# Why the charge of a silicon vacancy falls in one step or two

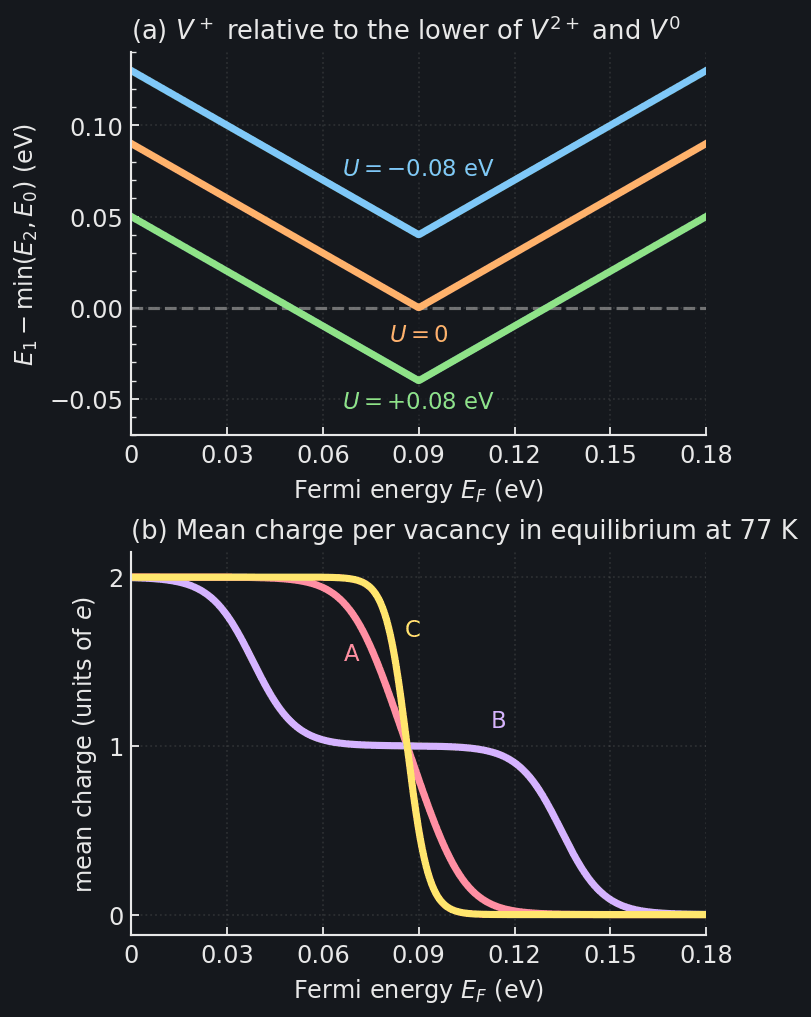

A vacancy in silicon can carry charge $+2$, $+1$ or $0$. The blue line in panel (a) uses energy levels of the size found for the real defect. Orange and green are comparison cases. Panel (a) shows energies and panel (b) an average charge, yet one quantity, $U$, shapes both.

**1. Charge sets the slope.** Making a vacancy of charge $q$ sends $q$ electrons to a reservoir at the Fermi energy $E_F$, counted from the valence-band edge. Its formation energy is therefore

$$E_q = A_q + qE_F,$$

with $A_q$ a constant.

**2. Differences make the V.** Left of the kink, $V^{2+}$ is lower than $V^0$, and $E_1-E_2$ has slope $1-2=-1$. Right of it, $V^0$ is lower, and $E_1-E_0$ has slope $+1$. At the kink $E_2=E_0$. Define

$$U = E_2+E_0-2E_1,$$

the energy change when two $V^+$ turn into one $V^{2+}$ and one $V^0$. The kink then sits at height $-U/2$. Changing $U$ slides the whole V up or down without bending it.

**3. Energies become populations.** In equilibrium each charge state has a population $n_q \propto g_q e^{-E_q/k_BT}$, with $k_BT = 6.6$ meV at 77 K. The number of equivalent configurations $g_q$ is 1 for $V^{2+}$, 3 for $V^0$ (three distortion axes) and 6 for $V^+$ (three axes, two spin directions). The model uses these for every $U$ and neglects differences in vibrational entropy.

**4. All three curves share a point.** When $V^{2+}$ and $V^0$ are equally common, the mean charge is 1, however many $V^+$ there are. This happens at

$$E_F = 0.09\ \text{eV}-\tfrac12 k_BT\ln 3,$$

slightly left of the kinks in panel (a), because $V^0$ has more configurations than $V^{2+}$.

**5. A plateau measures positive $U$.** Where a V dips below the dashed line, $V^+$ is the lowest state. Only one curve in panel (b) has the matching shelf at charge 1: B. The width of the dip, from one zero crossing to the other, is $U$.

Now find that width from charge alone. Read the Fermi energies at which B passes 1.5 and 0.5. There $V^+$ is as common as $V^{2+}$ and $V^0$ respectively. Your two points lie further apart than the zeros of the green line, since the six configurations of $V^+$ widen its range by $k_BT\ln 6$ on the left and $k_BT\ln 2$ on the right. Together that is $k_BT\ln 12 \approx 16$ meV. Subtract it from your separation, and you recover the width of the green dip within reading accuracy.

**6. Without a plateau, look at the steepness.** Differentiating the mean charge $\langle q\rangle$ with these populations gives

$$-k_BT\,\frac{d\langle q\rangle}{dE_F} = \langle q^2\rangle-\langle q\rangle^2 .$$

The slope measures how much the charge varies from vacancy to vacancy. At the shared point, $V^{2+}$ and $V^0$ each differ from the mean by one unit, while $V^+$ does not differ at all. If $f$ is the fraction of $V^+$, the right-hand side is simply $1-f$. The populations also give, at that point,

$$\frac{f}{1-f}=\sqrt3\,e^{U/2k_BT}.$$

The exponent contains the kink height $-U/2$ from panel (a). The higher the kink, the rarer $V^+$ and the steeper the fall in charge.

For $U=0$, $f=\sqrt3/(1+\sqrt3)=0.63$, so $1-f=0.37$. For $U=-0.08$ eV, $f$ is only about 0.004, and $1-f$ is almost 1. The second curve should be about 2.7 times as steep at the shared point, which tells you which of A and C belongs to the blue line.

**7. The two directions are not equally informative.** For large positive $U$, the plateau keeps widening as $U$ grows, so the charge curve continues to reveal its value. For negative $U$, the steepness approaches a ceiling of $1/k_BT$. The steeper curve has practically reached it: making $U$ twice as negative would change its slope at the shared point by less than half a percent. Such a charge curve shows that $V^+$ is rare, but to learn how far it lies above the other states, you need the energies in panel (a).